Bias dependence of overlap capacitance from depletion of the extension

Where the gate of a transistor overlaps the drain extension, gate, oxide and extension form a capacitor. A gate voltage that repels the majority carriers of the extension moves the responding charge away from the oxide, and the capacitance falls. For a uniformly doped extension of density N, driven into depletion by a voltage V beyond flat band, the differential capacitance per area is

C_ov = C_ox / √(1 + 2 C_ox² V / (q N ε_s)).

Sections 1 to 5 derive this law, section 6 obtains the mean capacitance over a voltage swing, section 7 derives the range of V, and section 8 evaluates a lightly doped drain.

1. Premises and conventions

The extension is n-type, as in an n-channel transistor. The elementary charge q is positive.

(a) Geometry. The overlap is laterally uniform and the field depends on depth alone. The depth x is measured from the oxide interface, x = 0, into the extension. The gate surface lies at x = −t_ox. Fringing fields at the edges of the overlap are left out, and all charges and capacitances are per unit area.

(b) Doping. The donors have uniform density N and are all ionised. The semiconductor has permittivity ε_s.

(c) Gate and oxide. The gate is an equipotential conductor. The oxide has permittivity ε_ox, so C_ox = ε_ox/t_ox. Any charge in the oxide or at its interface does not change with bias.

(d) Depletion. There are no electrons for 0 < x < W, and the extension is neutral for x > W. Holes carry no charge in the balance.

(e) Contact. A neutral layer remains below the depleted one. It is connected to the drain and has the drain potential.

(f) Slow variation. The electrons follow the applied voltage without delay.

Let V_GD be the gate voltage relative to the drain, and V_FB its value at flat band, where the extension is neutral up to the interface. The depleting voltage is

V = V_FB − V_GD ≥ 0.   (1)

With Q_G the charge on the gate, the overlap capacitance is

C_ov = dQ_G/dV_GD.   (2)

2. Potential in the depleted layer

Let φ(x) be the electrostatic potential relative to the neutral part of the extension. The charge density in the depleted layer is +qN, so Poisson's equation reads

d²φ/dx² = −qN/ε_s for 0 < x < W.   (3)

In the neutral layer φ = 0 and the field is zero. There is no sheet of charge at x = W, so both φ and dφ/dx are continuous there. This gives the two boundary conditions φ(W) = 0 and φ′(W) = 0. Integrating (3) once from W to x gives

dφ/dx = qN (W − x)/ε_s,

and integrating again gives

φ(x) = −qN (W − x)²/(2ε_s).   (4)

The potential is lowest at the interface. The band bending there is counted positive:

ψ_s = −φ(0) = qN W²/(2ε_s).   (5)

3. Voltage balance

The depleted layer holds the charge +qNW per area. The field vanishes in the neutral layer below and inside the gate above, so by Gauss's law the total charge between these two regions, including the gate surface, is zero. Compared with flat band, the gate charge has therefore changed by −qNW:

Q_G = Q_G(flat band) − qNW.   (6)

Poisson's equation is linear in the charge. The bias-independent oxide charge and the work-function difference therefore add the same terms to the gate voltage at every bias, and these terms are contained in V_FB. What remains is the voltage caused by the change of charge.

The change of the oxide field, counted along +x, is −qNW/ε_ox. Over the thickness t_ox it changes the gate potential relative to the interface by −qNW t_ox/ε_ox = −qNW/C_ox. The interface itself lies at −ψ_s relative to the neutral extension. Adding the two parts,

V_GD − V_FB = −ψ_s − qNW/C_ox.

With (1) and (5) this becomes

V = qN W²/(2ε_s) + qNW/C_ox.   (7)

The first term is the band bending in the semiconductor, the second the magnitude of the change of the oxide voltage from its flat-band value.

4. Depletion width

Two abbreviations shorten the algebra:

λ = ε_s/C_ox,   V₀ = qNε_s/(2C_ox²).   (8)

The length λ is the semiconductor thickness whose capacitance equals C_ox. Multiplying (7) by 2ε_s/(qN) gives

W² + 2λW − 2ε_s V/(qN) = 0.

For V > 0 the product of the two roots is −2ε_s V/(qN), which is negative. One root is therefore positive, and it is the width:

W = −λ + √(λ² + 2ε_s V/(qN)).

From (8), 2ε_s/(qNλ²) = 2C_ox²/(qNε_s) = 1/V₀. Taking λ out of the root,

W = λ(S − 1),   S = √(1 + V/V₀).   (9)

At V = 0 this gives W = 0, as flat band requires.

5. Capacitance

Equations (1) and (6) give dV_GD = −dV and dQ_G = −qN dW. The two minus signs cancel in (2):

C_ov = qN dW/dV.   (10)

Differentiating (7) with respect to W,

dV/dW = qNW/ε_s + qN/C_ox.

Dividing by qN gives the inverse capacitance:

1/C_ov = 1/C_ox + W/ε_s.   (11)

This is a series connection of the oxide and a semiconductor layer of thickness W. The reason is visible in (10): a small rise of V uncovers new donor charge at the edge x = W, so the responding charges sit on the gate and at depth W.

Since ε_s = λC_ox, inserting (9) into (11) yields

1/C_ov = (1/C_ox)(1 + W/λ) = S/C_ox.

Writing out S and V₀ gives the result:

C_ov = C_ox / √(1 + 2 C_ox² V / (q N ε_s)).   (12)

Two consequences follow. First, V₀ is proportional to N, so at a fixed V > 0 and fixed C_ox a lower doping gives a lower overlap capacitance. Second, squaring the inverse of (12) gives

1/C_ov² = 1/C_ox² + [2/(qNε_s)] V.   (13)

A plot of 1/C_ov² against V is a straight line of slope 2/(qNε_s). Its slope determines N when ε_s and the overlap area are known. An error in V_FB shifts the line sideways and leaves the slope unchanged.

6. Mean capacitance over a swing

When the gate moves from flat band to the depleting voltage V, the charge transferred is the integral of C_ov over the voltage. By (10) this integral is qNW. The mean capacitance is therefore

C_mean = qNW/V.

From (8), qNλ = 2C_ox V₀, so qNW = 2C_ox V₀(S − 1). From (9), V = V₀(S² − 1) = V₀(S − 1)(S + 1). The quotient is

C_mean = 2C_ox/(1 + S).   (14)

For V > 0 we have S > 1, hence 2/(1 + S) > 1/S and C_mean > C_ov(V). Using the end-point value C_ov(V) for the whole swing underestimates the transferred charge.

7. Range of the result

Premises (d) and (e) set the range. To test (d), let the mobile carriers respond to the potential.

Charge for a general density

Write ψ(x) = −φ(x), and let the charge density ρ depend on the local ψ, with ρ = 0 in the neutral layer, where ψ = 0. Poisson's equation is then d²ψ/dx² = ρ(ψ)/ε_s. Multiply by 2 dψ/dx and integrate from the neutral layer, where dψ/dx = 0, to the interface:

(dψ/dx)² at x = 0 equals (2/ε_s) ∫ρ dψ, taken from 0 to ψ_s.

By Gauss's law the extension charge per area is Q = ε_s |dψ/dx| at x = 0, so

Q² = 2ε_s ∫ρ dψ.   (15)

Differentiating with respect to ψ_s gives the semiconductor capacitance

C_s = dQ/dψ_s = ε_s ρ(ψ_s)/Q.   (16)

The voltage balance is V = ψ_s + Q/C_ox. Its derivative with respect to Q gives 1/C = 1/C_ox + 1/C_s.

Electrons

Let the electrons obey Boltzmann statistics, with V_T = k_B T/q. Leaving out holes for the moment, ρ = qN[1 − exp(−ψ/V_T)], and (15) becomes

Q² = 2qNε_s [ψ_s − V_T + V_T exp(−ψ_s/V_T)].   (17)

For ψ_s much larger than V_T the exponential can be dropped. Set ψ′ = ψ_s − V_T and V′ = V − V_T. Then Q² = 2qNε_s ψ′ and V′ = ψ′ + Q/C_ox. These are the relations of the depletion model, where Q = qNW, with V′ in place of V. Since dV′ = dV, the capacitance is

C = C_ox / √(1 + (V − V_T)/V₀).   (18)

The electron tail at the depletion edge thus shifts the voltage in (12) by V_T. Since V ≥ ψ_s, this shift matters little in (12) when ψ_s is much larger than V_T.

At flat band this condition fails. For ψ_s → 0, (17) gives Q → ψ_s √(qNε_s/V_T), so C_s → ε_s/L_D with the Debye length L_D = √(ε_s V_T/(qN)). The flat-band capacitance is

C_FB = C_ox/(1 + L_D/λ),   (19)

which is smaller than the value C_ox that (12) gives at V = 0.

Holes and inversion

Let the holes also obey Boltzmann statistics, with a quasi-Fermi level that is flat from the body to the interface. Let V_R ≥ 0 be the reverse bias between drain and body, and n_i the intrinsic carrier density. In the neutral extension the hole density is p_b = (n_i²/N) exp(−V_R/V_T), for p_b much smaller than N. At the interface it is p_s = p_b exp(ψ_s/V_T).

With the electron exponential dropped, ρ(ψ_s) = q(N + p_s). By (16), at a given Q the holes contribute the fraction p_s/N of what the donors contribute to C_s. The onset of inversion is defined here by p_s = N, where the two contributions are equal. Solving for the band bending,

ψ_inv = 2V_T ln(N/n_i) + V_R.   (20)

In the integral (15) the holes add qV_T p_s, up to the term in p_b. At p_s = N this cancels the electron term −qNV_T, so Q² = 2qNε_s ψ_inv at onset. The corresponding voltage is

V_inv = ψ_inv + √(2qNε_s ψ_inv)/C_ox.   (21)

Formula (12) requires p_s much smaller than N, which places V below V_inv.

Full depletion

Let d be the depth at which the neutral part of the extension ends, either at the depletion region of the junction below or at a buried insulator. Premise (e) requires W < d. By (7), V rises with W, so the condition is V < V_fd with

V_fd = qN d²/(2ε_s) + qNd/C_ox.   (22)

At V_fd no neutral layer is left to supply further donor charge at a moving edge, and the derivation of (10) ends.

8. Illustration: lightly doped drain of an input-output transistor

The extension has N = 10¹⁸ cm⁻³. The temperature is 300 K, the gate is biased V = 1 V beyond flat band, and drain and body are at the same potential, so V_R = 0. The device is a model with these assumed parameters: oxide thickness 4 nm, relative permittivity 4 for the oxide and 12 for the semiconductor, intrinsic density n_i = 10¹⁰ cm⁻³, and depth d = 50 nm. The numbers below belong to this model.

Step 1, constants. The oxide capacitance is C_ox = 0.885 µF/cm². Equation (8) gives λ = 12 nm and V₀ = 0.109 V.

Step 2, range. Equation (21) gives V_inv = 1.60 V and (22) gives V_fd = 2.79 V. The applied V lies below both, and inversion would come first.

Step 3, width. Equation (9) gives S = 3.20 and W = 26.3 nm. The band bending is 0.523 V and the oxide voltage changes from its flat-band value by 0.477 V in magnitude, which add up to V.

Step 4, capacitance. Equation (12) gives C_ov = 0.277 µF/cm², which is 31.3 percent of C_ox. The mean over the swing from flat band, equation (14), is 0.422 µF/cm².

Step 5, mobile carriers. Solving V = ψ_s + Q/C_ox with the full electron charge (17) gives ψ_s = 0.531 V and a capacitance of 0.280 µF/cm². This is 1.2 percent above the depletion result, and it agrees with the shifted formula (18). At this band bending p_s/N = 8.5 × 10⁻⁸, so the hole contribution to C_s is that fraction of the donor contribution. At flat band, (19) gives 0.658 µF/cm².

In this model, a depleting voltage of 1 V lowers the overlap capacitance per area from 0.658 µF/cm² at flat band to 0.280 µF/cm² with the electron tail included, and formula (12) gives 0.277 µF/cm² for the depleted value.

Near flat band the depletion formula (12) lies well above the capacitance calculated with the full electron charge (17), while at larger V the two curves nearly coincide. Both are plotted against the depleting voltage V for N = 10¹⁸ cm⁻³, an oxide thickness of 4 nm and a temperature of 300 K, with holes left out.

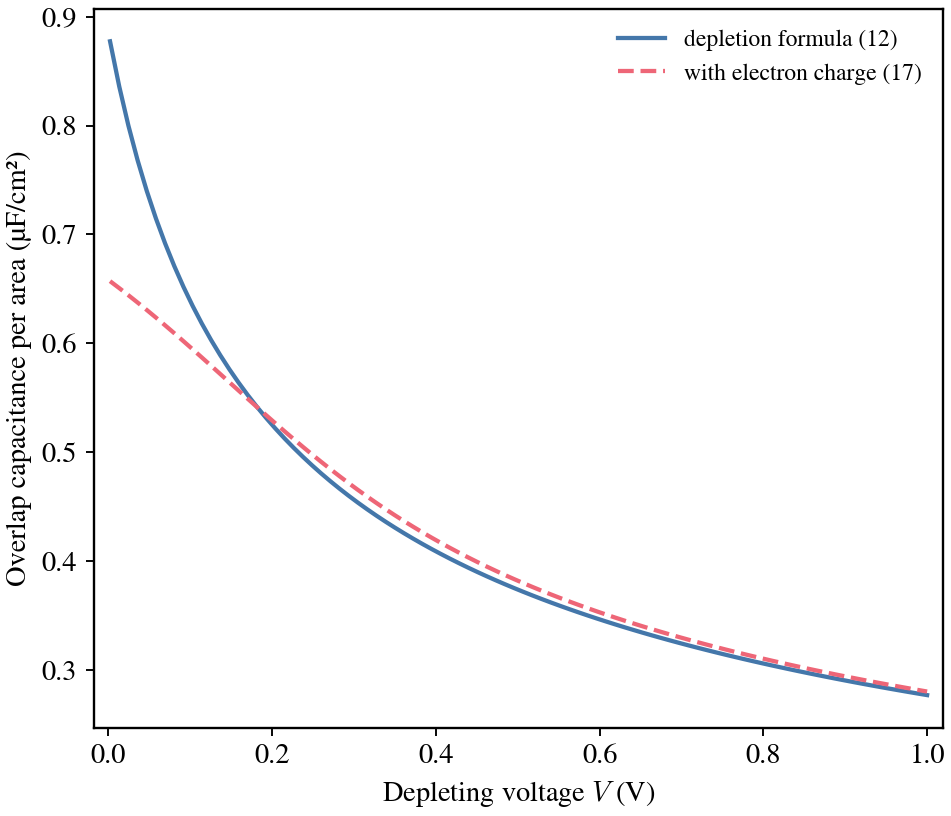

